Warming potential of a gas with one exponential lifetime: a CHF₃ model over 100 years

RESULT

The global warming potential GWP(H) compares two pulses of equal mass, one of a gas X and one of CO₂, by the radiative forcing that each adds up over a horizon H. If X is lost with a single lifetime T, then

GWP(H) = A T [1 − exp(−H/T)] / AGWP_CO₂(H)   (1)

AGWP_CO₂(H) = A_C [a₀ H + Σ aᵢ Tᵢ (1 − exp(−H/Tᵢ))]   (2)

The numerator of (1) is the absolute potential AGWP_X(H). Its ratio to A H tends to 1 as H/T tends to 0.

SYMBOLS AND CONVENTIONS

• The pulse has mass M and enters the air at t = 0. "Burden" means the excess mass that this pulse leaves in the air at time t.
• A is the radiative efficiency of X: the forcing, in W m⁻², per kilogram of burden. A_C is the same quantity for CO₂.
• AGWP(H) is the forcing integrated from t = 0 to t = H, divided by M.
• Times are in years, so AGWP is in W yr m⁻² kg⁻¹. GWP is a pure number, in kilograms of CO₂ per kilogram of X.
• A CO₂ pulse leaves the fraction
  R(t) = a₀ + Σ aᵢ exp(−t/Tᵢ)   (3)
  in the air. The coefficients are positive and a₀ + Σ aᵢ = 1, so R(0) = 1.
• The sum runs over i = 1, 2, 3 in the numerical model. The derivations hold for any finite number of terms.
• Products formed when X is removed from the air are not counted in AGWP_X.

ROUTE 1: MASS BALANCE AND TIME INTEGRAL

This route follows the burden as a function of time and integrates the resulting forcing.

Step 1. First-order loss removes the fraction dt/T of the burden in a time dt. After the pulse there is no further source, so the burden m(t) obeys

dm/dt = −m/T, with m(0) = M.   (4)

Step 2. Multiply (4) by exp(t/T) and collect the terms on one side:

exp(t/T) dm/dt + (1/T) exp(t/T) m = 0.

The left side is the derivative of m exp(t/T). That product is therefore constant and keeps its initial value M:

m(t) = M exp(−t/T).   (5)

Step 3. The forcing is A m(t). Divide it by M and integrate:

AGWP_X(H) = A ∫₀ᴴ exp(−t/T) dt.

An antiderivative of exp(−t/T) is −T exp(−t/T). Its value at H minus its value at 0 is −T exp(−H/T) + T. Hence

AGWP_X(H) = A T [1 − exp(−H/T)].   (6)

Step 4. The CO₂ burden is M R(t), and its forcing per kilogram emitted is A_C R(t). Therefore

AGWP_CO₂(H) = A_C ∫₀ᴴ [a₀ + Σ aᵢ exp(−t/Tᵢ)] dt.

The constant term gives a₀ H. Each exponential term is the integral of Step 3 with Tᵢ in place of T, and gives aᵢ Tᵢ [1 − exp(−H/Tᵢ)]. The sum is (2).

Step 5. Both pulses have the same mass, so GWP(H) is the ratio of (6) to (2). This is (1).

ROUTE 2: MEAN RESIDENCE TIME WITHIN THE HORIZON

This route follows molecules instead of the burden curve. It starts from a probability rule and uses neither equation (4) nor the time integral of (5).

Step 1. Let τ be the time that a molecule of X spends in the air before removal. Within the horizon it spends the time min(τ, H): the whole of τ if it is removed before H, and H otherwise.

Let the pulse hold N molecules, each carrying the mass M/N. The burden added up over the horizon is the sum of (M/N) min(τⱼ, H) over all molecules j. Its expected value is M L(H), where

L(H) = mean of min(τ, H).   (7)

Since forcing is A times burden, AGWP_X(H) = A L(H). What remains is to find L(H).

Step 2. Assume that removal has no memory: a molecule that has already spent a time t in the air has the same distribution of remaining time as a fresh one. Let S(t) be the probability that τ exceeds t. To survive for t + u, a molecule must survive for t and then for a further u, so

S(t + u) = S(t) S(u).   (8)

Step 3. Find S. Measure t in years and write q = S(1). Repeated use of (8) gives S(1/n)ⁿ = q for every positive integer n, and then S(p/n) = q^(p/n) for every positive integer p. S cannot increase with time, so its value at any positive t lies between its values at rational times on either side of t. As these close in on t, both bounds tend to qᵗ, and S(t) = qᵗ.

The value q = 0 would make S(1/n) zero for every n, and the mean residence time would be zero. The value q = 1 would make the mean infinite. For a finite, positive mean, q lies between 0 and 1. With k = −ln q,

S(t) = exp(−k t), k > 0.

Step 4. Identify k. The probability of removal between t and t + dt is k exp(−k t) dt. The mean residence time is

∫₀^∞ t k exp(−k t) dt = [−t exp(−k t)]₀^∞ + ∫₀^∞ exp(−k t) dt = 1/k.

The lifetime T is this mean, so k = 1/T and S(t) = exp(−t/T).

Step 5. Split the full residence time at the horizon:

τ = min(τ, H) + (time spent after H).

The mean of the left side is T. The mean of the first term on the right is L(H). The second term is zero for a molecule removed before H. A molecule still present at H, which has probability S(H), expects a further time T because removal has no memory. Taking means gives

T = L(H) + S(H) T.   (9)

Hence

L(H) = T [1 − S(H)] = T [1 − exp(−H/T)],   (10)

and AGWP_X(H) = A T [1 − exp(−H/T)].

Step 6. Treat the CO₂ excess in the same way. Divide it into equal parcels and give each parcel a class at random. With probability a₀ the parcel stays in the air for all time. With probability aᵢ it is removed without memory, with mean time Tᵢ. These probabilities are positive and add to 1.

The probability that a parcel remains at time t is a₀ + Σ aᵢ exp(−t/Tᵢ), which is R(t). The parcels therefore reproduce the CO₂ burden at every time. They are labels for the excess mass and make no statement about the path of a particular CO₂ molecule.

A parcel of the permanent class spends the time H within the horizon. By (10), a parcel of class i spends the mean time Tᵢ [1 − exp(−H/Tᵢ)]. Weighting by the class probabilities gives the mean time

L_C(H) = a₀ H + Σ aᵢ Tᵢ [1 − exp(−H/Tᵢ)].   (11)

Multiplication by A_C gives (2), and the ratio A L(H)/[A_C L_C(H)] gives (1).

WHAT EACH ROUTE ASSUMES

Both routes use these premises:

• Forcing is proportional to burden, and A and A_C stay constant during the horizon.
• T does not depend on the time, on the burden or on the size of the pulse.
• The CO₂ response has the form (3), with fixed coefficients.
• The two pulses have equal mass, start together and share one horizon.

Route 1 further assumes that the burden can be treated as a continuous quantity obeying (4). It needs no statement about single molecules. Its integral of (3) is valid for coefficients of either sign, because it never reads them as probabilities.

Route 2 further assumes that removal has no memory and that the mean residence time is finite and positive. "Burden" there means an expected value. For CO₂ it needs coefficients that are not negative and add to 1, since they serve as class probabilities.

The exponential enters at different places. In Route 1 it solves the rate equation (4). In Route 2 it follows from the product rule (8), and the horizon factor follows from the balance of mean times (9).

Equation (9) also has a direct reading. Over all time, one kilogram of X produces the integrated forcing A T. The part A T exp(−H/T) falls after the horizon and is absent from GWP(H).

NUMERICAL MODEL FOR CHF₃

The model gas has the molecular mass of CHF₃. Its lifetime and radiative efficiency, and all CO₂ parameters, are assumed round values. The resulting GWP belongs to this model and is not a reporting factor for CHF₃.

Assumed for the gas:
• T = 200 years
• A = 1.5 × 10⁻¹¹ W m⁻² kg⁻¹

Assumed for CO₂:
• A_C = 1.7 × 10⁻¹⁵ W m⁻² kg⁻¹
• a₀ = 0.2
• a₁ = 0.25, T₁ = 400 years
• a₂ = 0.3, T₂ = 40 years
• a₃ = 0.25, T₃ = 4 years

The horizon is H = 100 years. For the gas, equation (10) gives

L = 78.7 years,
AGWP_X = 1.18 × 10⁻⁹ W yr m⁻² kg⁻¹.

For CO₂, the four terms of (11) are

• permanent term: 20 years
• term 1: 22.1 years
• term 2: 11.0 years
• term 3: 1 years

Their sum is L_C = 54.1 years, so

AGWP_CO₂ = 9.20 × 10⁻¹⁴ W yr m⁻² kg⁻¹.

The ratio is GWP = 1.28 × 10⁴.

It is the product of two factors. The ratio of efficiencies, A/A_C, is 8820. The ratio of mean times within the horizon, L/L_C, is 1.45.

The fraction of the gas's all-time integrated forcing that falls after the horizon is exp(−H/T) = 0.607.

SHORT AND LONG HORIZONS

For u ≥ 0, exp(−u) lies between 1 − u and 1. Integration from u = 0 to u = H/T, followed by multiplication by A T, gives

A H [1 − H/(2T)] ≤ AGWP_X(H) ≤ A H.   (12)

Dividing by A H shows that AGWP_X/(A H) tends to 1 as H/T tends to 0. In this limit the gas has had no time to decay, and the numerator is the initial forcing multiplied by the horizon.

For the model, H/T = 0.500. Replacing the numerator by A H would multiply the GWP by

(H/T)/[1 − exp(−H/T)] = 1.27.

The full numerator is therefore kept.

At short horizons the denominator must be expanded as well. To second order in H,

L(H) = H − H²/(2T),
L_C(H) = H − (H²/2) Σ aᵢ/Tᵢ.

The second line uses a₀ + Σ aᵢ = 1. To first order in H, the ratio is

GWP(H) = (A/A_C) [1 + (H/2)(Σ aᵢ/Tᵢ − 1/T)].   (13)

GWP thus starts at A/A_C and first rises if Σ aᵢ/Tᵢ exceeds 1/T. In the model these two rates are 0.0706 and 0.00500 per year, so it rises.

At long horizons the numerator tends to A T, while the denominator grows as A_C a₀ H. Hence GWP(H) approaches A T/(A_C a₀ H) and tends to zero.

The model gives

• H = 20 years: GWP = 1.15 × 10⁴
• H = 100 years: GWP = 1.28 × 10⁴
• H = 500 years: GWP = 8790

The turning point follows from the derivative of L/L_C. By the integrals of Route 1, dL/dH = exp(−H/T) and dL_C/dH = R(H). The derivative of the quotient is zero when

exp(−H/T)/R(H) = L(H)/L_C(H).   (14)

The left side compares the fractions still in the air at H. The right side compares the mean times accumulated up to H. While the left side is larger, GWP rises with H. In the model it rises at H = 50 years and falls at H = 200 years. Condition (14) is met at H = 97.9 years.

A quoted GWP therefore needs its horizon beside it.

Condition (14) locates the maximum of GWP(H), which is plotted here against the horizon for the model gas, with T = 200 years, both radiative efficiencies and the CO₂ response held fixed. The curve starts close to A/A_C, peaks at H = 97.9 years and falls below A/A_C at long horizons.

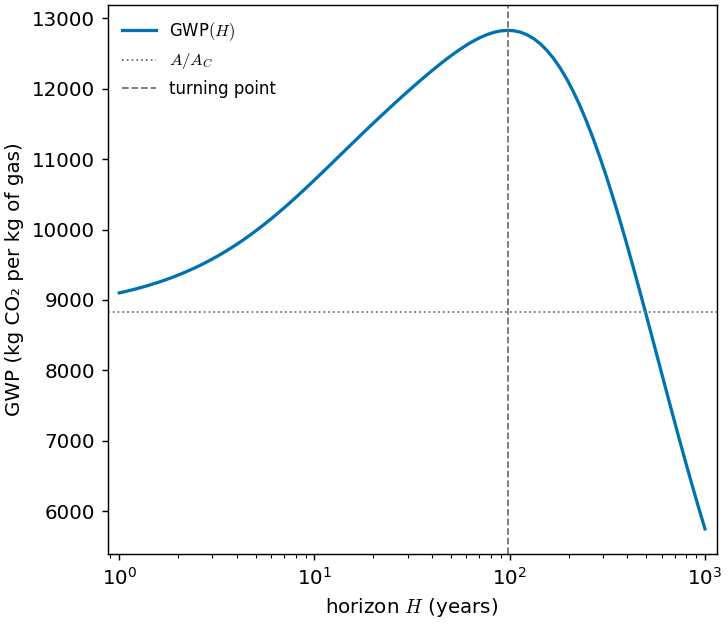

SENSITIVITY TO THE INPUTS

At fixed T and H, GWP is proportional to A. A relative change in A gives the same relative change in GWP.

The lifetime acts through L(H). Differentiation of ln L with respect to ln T, at fixed H, gives

d ln GWP / d ln T = 1 − (H/T)/[exp(H/T) − 1].   (15)

For the model this is 0.229. To first order, a 1 percent increase in T raises GWP by 0.229 percent. The response is weaker than proportional because the fraction of the mean residence time that falls within the horizon, L/T = 1 − exp(−H/T), decreases as T increases.

KILOGRAMS, MOLES AND MOLE FRACTIONS

Equation (1) is a ratio per kilogram. Let M_X and M_C be the molar masses of X and CO₂. One mole of X has mass M_X and one mole of CO₂ has mass M_C, so the ratio per mole is

GWP_mole = GWP × M_X/M_C.   (16)

From the atomic masses, M_X/M_C = 1.59 for CHF₃. The model value per mole is 2.04 × 10⁴.

Radiative efficiency may also be stated per unit of mole fraction. Call it B for X and B_C for CO₂. One kilogram of X, mixed through air of total mass m_air and mean molar mass M_air, raises the mole fraction by

(1/M_X)/(m_air/M_air) = M_air/(M_X m_air),

where the added amount is small compared with the amount of air. Hence A = B M_air/(M_X m_air). The properties of air cancel in the ratio:

A/A_C = (B/B_C)(M_C/M_X).   (17)

Inserting B/B_C directly for A/A_C in (1) would give the ratio per mole, not per kilogram.

FROM A PULSE TO A STEADY RELEASE

Suppose a fab releases X at a constant rate r, in kilograms per year, from time 0 to H. The amount r ds released around time s has decayed to r exp[−(H − s)/T] ds at time H. Adding all releases gives the burden

r ∫₀ᴴ exp[−(H − s)/T] ds = r T [1 − exp(−H/T)].   (18)

The forcing at time H is thus r AGWP_X(H). The same superposition for CO₂ gives r AGWP_CO₂(H). GWP(H) is therefore also the ratio of the forcings present after H years of steady release at equal mass rates.

EMISSION ACCOUNT FOR AN ABATEMENT UNIT

Let a mass m of CHF₃ enter an abatement unit. The unit destroys the fraction η by the model reaction

CHF₃ + H₂O + ½ O₂ → CO₂ + 3 HF.

One mole of CO₂ forms per mole of CHF₃ destroyed. Let m_f be the mass of CO₂ from the unit's fuel. The CO₂-equivalent emission is

E = m (1 − η) GWP + m η M_C/M_X + m_f.   (19)

The terms are the gas that passes through, the CO₂ formed from destroyed gas, and the fuel CO₂. HF carries no warming term in this account.

Take m = 100 kg, an assumed destruction fraction η = 0.95 and an assumed fuel contribution m_f = 500 kg. The model GWP then gives

• gas passing through: 6.41 × 10⁴ kg CO₂-equivalent
• CO₂ from destroyed gas: 59.7 kg
• fuel CO₂: 500 kg
• total E: 6.47 × 10⁴ kg CO₂-equivalent

Without the unit, the emission would be m GWP = 1.28 × 10⁶ kg CO₂-equivalent. Subtracting (19) gives the saving

m η (GWP − M_C/M_X) − m_f = 1.22 × 10⁶ kg CO₂-equivalent.   (20)

The saving is positive when η exceeds m_f/[m (GWP − M_C/M_X)], which is 3.90 × 10⁻⁴ in this example.

Gas recovery enters the same account. If a fraction ρ of m is captured before the unit and is not released later, replace m by m (1 − ρ) in the first two terms of (19). The fuel term stays as it is if the unit burns the same amount of fuel. CO₂ from the energy used for recovery is added as a separate term.